# Frozen orbitals in the MP2 gradient

## Premises and notation

I want the derivative of the frozen-core second-order Møller–Plesset (MP2) correlation energy with respect to a parameter $\lambda$, such as a nuclear coordinate, at $\lambda=0$. The basis is finite and its integrals depend smoothly on $\lambda$. The reference is a stationary Hartree–Fock determinant of real orthonormal spin orbitals $\phi_p$, with Fock matrix

$$f_{pq}=h_{pq}+\sum_m\langle pm\Vert qm\rangle . \tag{1}$$

Here $h$ is the one-electron Hamiltonian, $m$ runs over the occupied orbitals, and $\langle pq\Vert rs\rangle=(pr\vert qs)-(ps\vert qr)$ in terms of Mulliken repulsion integrals. At $\lambda=0$ the orbitals are canonical, $f_{pq}=\varepsilon_p\delta_{pq}$. I freeze the lowest occupied and the highest virtual orbitals, which gives four classes.

| Class | Indices | Occupation $n_p$ |
|---|---|---|
| frozen core | $I$ | 1 |
| active occupied | $i,j,k$ | 1 |
| active virtual | $a,b,c$ | 0 |
| frozen virtual | $A$ | 0 |

The indices $m,m'$ cover both occupied classes, $e,e'$ both virtual classes, and $p,q,r,s$ all orbitals. Sums are unrestricted. I assume three things:

1. Every active occupied level lies below every active virtual level.
2. No frozen level coincides with an active level of the same occupation.
3. The Hartree–Fock orbital Hessian, the matrix on the left of (12), is nonsingular.

The Hartree–Fock energy is stationary by itself and its gradient adds separately, so I follow the correlation energy.

## What the energy depends on

I write the correlation energy as the Hylleraas functional of amplitudes $t_{ij}^{ab}$, antisymmetric in each index pair:

$$E_2=\tfrac12\sum_{ijab}t_{ij}^{ab}\langle ij\Vert ab\rangle+\sum_{ij}\gamma_{ij}f_{ij}+\sum_{ab}\gamma_{ab}f_{ab}, \tag{2}$$

$$\gamma_{ij}=-\tfrac12\sum_{kab}t_{ik}^{ab}t_{jk}^{ab},\qquad \gamma_{ab}=\tfrac12\sum_{ijc}t_{ij}^{ac}t_{ij}^{bc}.$$

In canonical orbitals the two Fock terms add up to $\tfrac14\sum_{ijab}(t_{ij}^{ab})^2(\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j)$. Stationarity in the amplitudes therefore gives, by assumption 1,

$$t_{ij}^{ab}=\frac{\langle ij\Vert ab\rangle}{\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b},\qquad E_2=\tfrac14\sum_{ijab}t_{ij}^{ab}\langle ij\Vert ab\rangle . \tag{3}$$

Every index in (2) is contracted, so a rotation within an active class is compensated by the same rotation of the amplitudes. A rotation within a frozen class changes neither the active orbitals nor the Fock operator. The stationary value is thus a function of the four subspaces.

A rotation between $I$ and $j$ leaves the determinant unchanged, but it changes the active subspace, and there is no amplitude with a core index to compensate it. I therefore need conditions that fix the boundary between frozen and active orbitals as well as the Brillouin condition. Since the classes are spanned by eigenvectors of the Fock operator at each $\lambda$, the conditions are

$$f_{Ij}=0,\qquad f_{Ab}=0,\qquad f_{em}=0. \tag{4}$$

There is one condition for each rotation between classes.

## The Lagrangian and its orbital variation

I attach one multiplier to each condition, counting each pair once:

$$L=E_2+\sum_{Ij}z_{Ij}f_{Ij}+\sum_{Ab}z_{Ab}f_{Ab}+\sum_{em}z_{em}f_{em}.$$

Collecting the coefficients of the Fock matrix gives

$$L=\tfrac12\sum_{ijab}t_{ij}^{ab}\langle ij\Vert ab\rangle+\sum_{pq}D_{pq}f_{pq}. \tag{5}$$

The symmetric matrix $D$ has the blocks

$$D_{ij}=\gamma_{ij},\quad D_{ab}=\gamma_{ab},\quad D_{Ij}=\tfrac12z_{Ij},\quad D_{Ab}=\tfrac12z_{Ab},\quad D_{em}=\tfrac12z_{em},$$

and vanishes within each frozen class. The factors $\tfrac12$ arise because (5) counts each off-diagonal pair twice.

Now I change the orbitals by $\delta\phi_q=\sum_p\phi_pU_{pq}$ at fixed amplitudes and multipliers. I leave $U$ general, because the overlap term of the gradient needs its symmetric part.

In the first term of (5), the two occupied indices contribute equally by antisymmetry, which cancels the factor $\tfrac12$. The same holds for the two virtual indices. The variation is $\sum_{pq}Y_{pq}U_{pq}$ with

$$Y_{pj}=\sum_{kab}t_{jk}^{ab}\langle pk\Vert ab\rangle,\qquad Y_{pb}=\sum_{ijc}t_{ij}^{bc}\langle ij\Vert pc\rangle,\qquad Y_{pI}=Y_{pA}=0. \tag{6}$$

The Fock matrix (1) changes through its two outer orbitals and through the occupied orbitals in the sum:

$$\delta f_{rs}=\varepsilon_rU_{rs}+\varepsilon_sU_{sr}+\sum_{pm}M_{rs,pm}U_{pm},\qquad M_{rs,pq}=\langle rp\Vert sq\rangle+\langle rq\Vert sp\rangle . \tag{7}$$

For real orbitals $M$ is symmetric within each index pair. Contracting (7) with $D$ and adding (6), I get $\delta L=\sum_{pq}G_{pq}U_{pq}$, where

$$G_{pq}=Y_{pq}+2\varepsilon_pD_{pq}+n_q\sum_{rs}D_{rs}M_{rs,pq}. \tag{8}$$

A rotation has $U=\kappa$ with $\kappa_{qp}=-\kappa_{pq}$. So $L$ is stationary under all rotations when $G$ is symmetric:

$$Y_{pq}-Y_{qp}+2(\varepsilon_p-\varepsilon_q)D_{pq}+(n_q-n_p)\sum_{rs}D_{rs}M_{rs,pq}=0. \tag{9}$$

## Solving for the multipliers

**Within one class.** For a frozen class every term of (9) is zero. For an active class, rotating the orbitals is equivalent to counter-rotating the amplitudes, in which $E_2$ is stationary, and the vanishing elements (4) mix among themselves. Equation (9) is then already satisfied.

**Core with active occupied.** I set $p=I$, $q=j$. The occupations are equal, so the term in $M$ drops out, and $Y_{jI}=0$. What remains is $Y_{Ij}+(\varepsilon_I-\varepsilon_j)z_{Ij}=0$. By assumption 2,

$$\boxed{z_{Ij}=\frac{1}{\varepsilon_j-\varepsilon_I}\sum_{kab}t_{jk}^{ab}\langle Ik\Vert ab\rangle .} \tag{10}$$

No iteration is needed, and (7) shows why. For a rotation among occupied orbitals, the symmetric $M$ contracted with the antisymmetric $\kappa$ gives zero. Hence $\kappa_{Ij}$ changes a single one of the conditions (4), by $\delta f_{Ij}=(\varepsilon_I-\varepsilon_j)\kappa_{Ij}$. This step does not use the form of (2). For another correlation functional $E_c$ that is stationary in its amplitudes and invariant within the classes, it gives $z_{Ij}=(\partial E_c/\partial\kappa_{Ij})/(\varepsilon_j-\varepsilon_I)$.

**Frozen with active virtual.** I set $p=A$, $q=b$. Again the occupations are equal, and $Y_{bA}=0$, which gives the mirror formula

$$\boxed{z_{Ab}=\frac{1}{\varepsilon_b-\varepsilon_A}\sum_{ijc}t_{ij}^{bc}\langle ij\Vert Ac\rangle .} \tag{11}$$

**Virtual with occupied.** For $p=e$, $q=m$ I have $n_q-n_p=1$, so every block of $D$ enters. Keeping the unknown block on the left gives the Z-vector equation

$$\sum_{e'm'}\left[(\varepsilon_e-\varepsilon_m)\delta_{ee'}\delta_{mm'}+M_{e'm',em}\right]z_{e'm'}=-X_{em}, \tag{12}$$

$$\begin{aligned}X_{em}={}&Y_{em}-Y_{me}+\sum_{ij}\gamma_{ij}M_{ij,em}+\sum_{ab}\gamma_{ab}M_{ab,em}\\&+\sum_{Ij}z_{Ij}M_{Ij,em}+\sum_{Ab}z_{Ab}M_{Ab,em}.\end{aligned} \tag{13}$$

The second line of (13) is the feed from the frozen–active blocks: an occupied–virtual rotation changes the Fock operator, and with it $f_{Ij}$ and $f_{Ab}$. The indices $e$ and $m$ include the frozen orbitals. The order of solution is thus (3), then (10) and (11), then the one linear system (12).

## The gradient

By (7), the Jacobian of the conditions (4) with respect to the rotations between classes is block triangular. Its diagonal blocks are the differences $\varepsilon_I-\varepsilon_j$, the differences $\varepsilon_A-\varepsilon_b$, and the matrix in (12). Assumptions 2 and 3 make it invertible, so by the implicit function theorem the four subspaces vary smoothly with $\lambda$. Along this solution $L=E_2$, and I may differentiate $L$ at fixed multipliers.

A superscript $\lambda$ denotes the derivative of an integral at fixed orbital coefficients, so that $f^\lambda_{pq}=h^\lambda_{pq}+\sum_m\langle pm\Vert qm\rangle^\lambda$. With $S$ the orbital overlap matrix, orthonormality requires $U'+U'^{\mathsf T}+S^\lambda=0$ for $U'=dU/d\lambda$. Hence $U'$ is $-\tfrac12S^\lambda$ plus an antisymmetric part. The antisymmetric part drops out because $G$ is symmetric, and the amplitude response drops out because $L$ is stationary in the amplitudes. I am left with

$$\boxed{\frac{dE_2}{d\lambda}=\sum_{pq}D_{pq}f^\lambda_{pq}+\tfrac12\sum_{ijab}t_{ij}^{ab}\langle ij\Vert ab\rangle^\lambda-\tfrac12\sum_{pq}G_{pq}S^\lambda_{pq}.} \tag{14}$$

The core–valence multipliers enter in three places: directly as $\sum_{Ij}z_{Ij}f^\lambda_{Ij}$, through $z_{em}$ by way of (13), and through $G$ in the overlap term. The same is true of $z_{Ab}$. For a one-electron perturbation in a fixed basis, (14) reduces to $\sum_{pq}D_{pq}h^\lambda_{pq}$. Thus $D$ is the relaxed correlation density, and $\tfrac12z_{Ij}$ is its core–valence block.

## Illustration: a σ model of N₂ with frozen high virtuals

I take six electrons on two equivalent atoms a distance $R$ apart, with $\lambda=R-R_0$, in atomic units. Each atom carries a core, a valence and a high σ function. All parameters are assumed, so the results belong to this model and not to the real molecule.

- The six functions are orthonormal at every $R$, so $S^\lambda=0$.
- On one atom $h$ is diagonal and independent of $R$. The core level lies 15 hartree below the valence level and the high level 1 hartree above it.
- Between the atoms, $h$ has elements $-B\,\exp[-(R-R_0)/d]$, with $R_0$ = 2 bohr and $d$ = 1 bohr. The strength $B$ is 0.1 hartree for core–valence, 0.3 hartree for valence–valence and 0.2 hartree for valence–high pairs, and zero otherwise.
- Products of different functions are dropped from the repulsion integrals. The remaining integrals are $J_0$ = 0.8 hartree within an atom and $1/R$ between atoms.

Let $Q$ be the operator equal to $+1$ on the left atom's functions and $-1$ on the right atom's. In spatial orbitals the repulsion integrals are then

$$(pq\vert rs)=v\,\delta_{pq}\delta_{rs}+w\,Q_{pq}Q_{rs},\qquad v=\tfrac12(J_0+1/R),\quad w=\tfrac12(J_0-1/R).$$

The closed-shell solution occupies $1\sigma_g$, $1\sigma_u$ and $2\sigma_g$. I freeze the cores $1\sigma_g,1\sigma_u$ and the high virtuals $3\sigma_g,3\sigma_u$, leaving $j=2\sigma_g$ and $a=2\sigma_u$ active. Each orbital has its largest left-atom coefficient positive. Since $Q$ connects $g$ with $u$, the frozen partners with nonzero multipliers are $I=1\sigma_g$ and $A=3\sigma_u$.

With $K=(ja\vert ja)$, the spin sums in (3), (10) and (11) give

$$t=\frac{K}{2(\varepsilon_j-\varepsilon_a)},\quad E_2=tK,\quad z_{Ij}=\frac{2t\,(Ia\vert ja)}{\varepsilon_j-\varepsilon_I},\quad z_{Aa}=\frac{2t\,(jA\vert ja)}{\varepsilon_a-\varepsilon_A}.$$

The multipliers are per spin, as are $\gamma_{aa}=-\gamma_{jj}=t^2$. In (12) and (13) the spin sum replaces $M_{rs,pq}$ by $4(rs\vert pq)-(rq\vert ps)-(rp\vert qs)$, and inversion symmetry leaves four unknowns. Equation (14) becomes $dE_2/dR=2\,\mathrm{tr}(Df^\lambda)+2tK^\lambda$.

At $R_0$ I find $t$ = −0.0603 and $E_2$ = −0.00799 hartree. The gaps are $\varepsilon_j-\varepsilon_I$ = 14.8 hartree and $\varepsilon_A-\varepsilon_a$ = 0.915 hartree, and the multipliers are $z_{Ij}$ = −1.48 × 10⁻⁵ and $z_{Aa}$ = 0.00636. Because (12) is linear, I can split $z_{em}$ according to the source terms in (13).

| Contribution to $dE_2/dR$ | hartree/bohr |
|---|---|
| integral derivative $2tK^\lambda$ | −0.01332 |
| blocks $\gamma_{jj}$ and $\gamma_{aa}$ | −0.005809 |
| $z_{em}$ from the first line of (13) | −0.001339 |
| $z_{Ij}$, direct | −3.049 × 10⁻⁶ |
| $z_{Ij}$, through (13) | 2.810 × 10⁻⁸ |
| $z_{Aa}$, direct | −0.003600 |
| $z_{Aa}$, through (13) | 1.582 × 10⁻⁴ |
| sum | −0.0239097 |

As an independent check I solve the Hartree–Fock equations again at $R_0$ ± 0.0001 bohr and evaluate (3) there. The central difference is −0.0239097 hartree/bohr, which agrees with the sum to within one part in $10^6$.

The core–valence block accounts for 0.013 % of the model's correlation gradient and the frozen-virtual block for 14.4 %. The mirror multiplier is the larger in magnitude here because (11) has both a larger numerator and a smaller gap than (10).

The plot compares $|z_{Ij}|$ with $|z_{Aa}|$ as I vary the depth of the core level, at $R_0$ and with the high level kept 1 hartree above the valence level and all other parameters fixed. For a core about as far below the valence level as the high level is above it, the two multipliers are of the same order. As the core deepens, $|z_{Aa}|$ hardly changes, while $|z_{Ij}|$ falls roughly as the inverse square of the depth, because the gap in (10) grows and the core–valence mixing in its numerator shrinks.

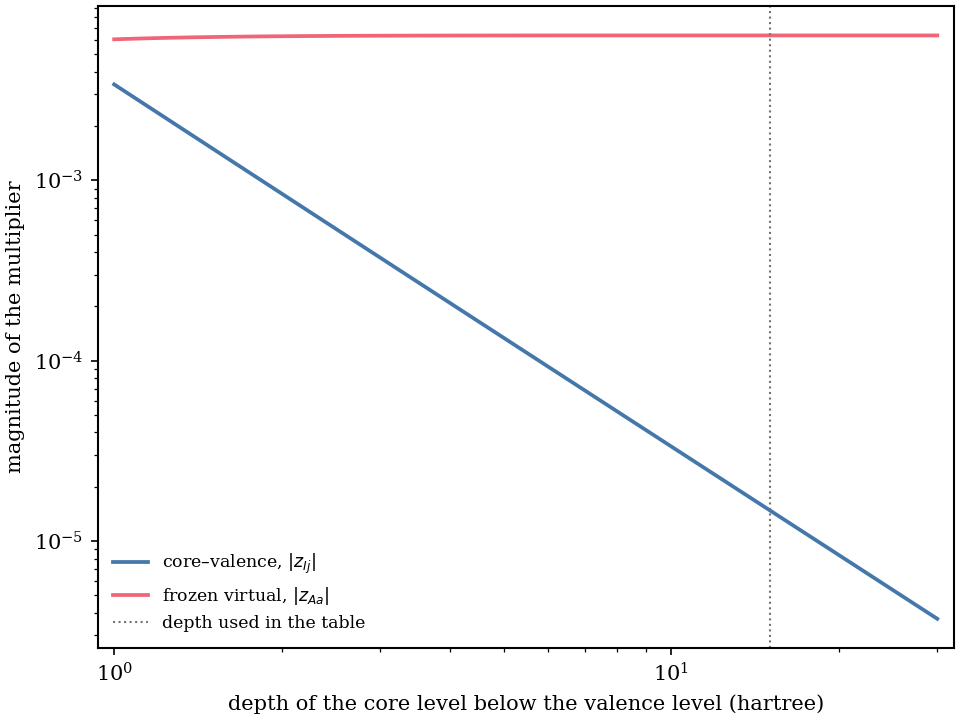

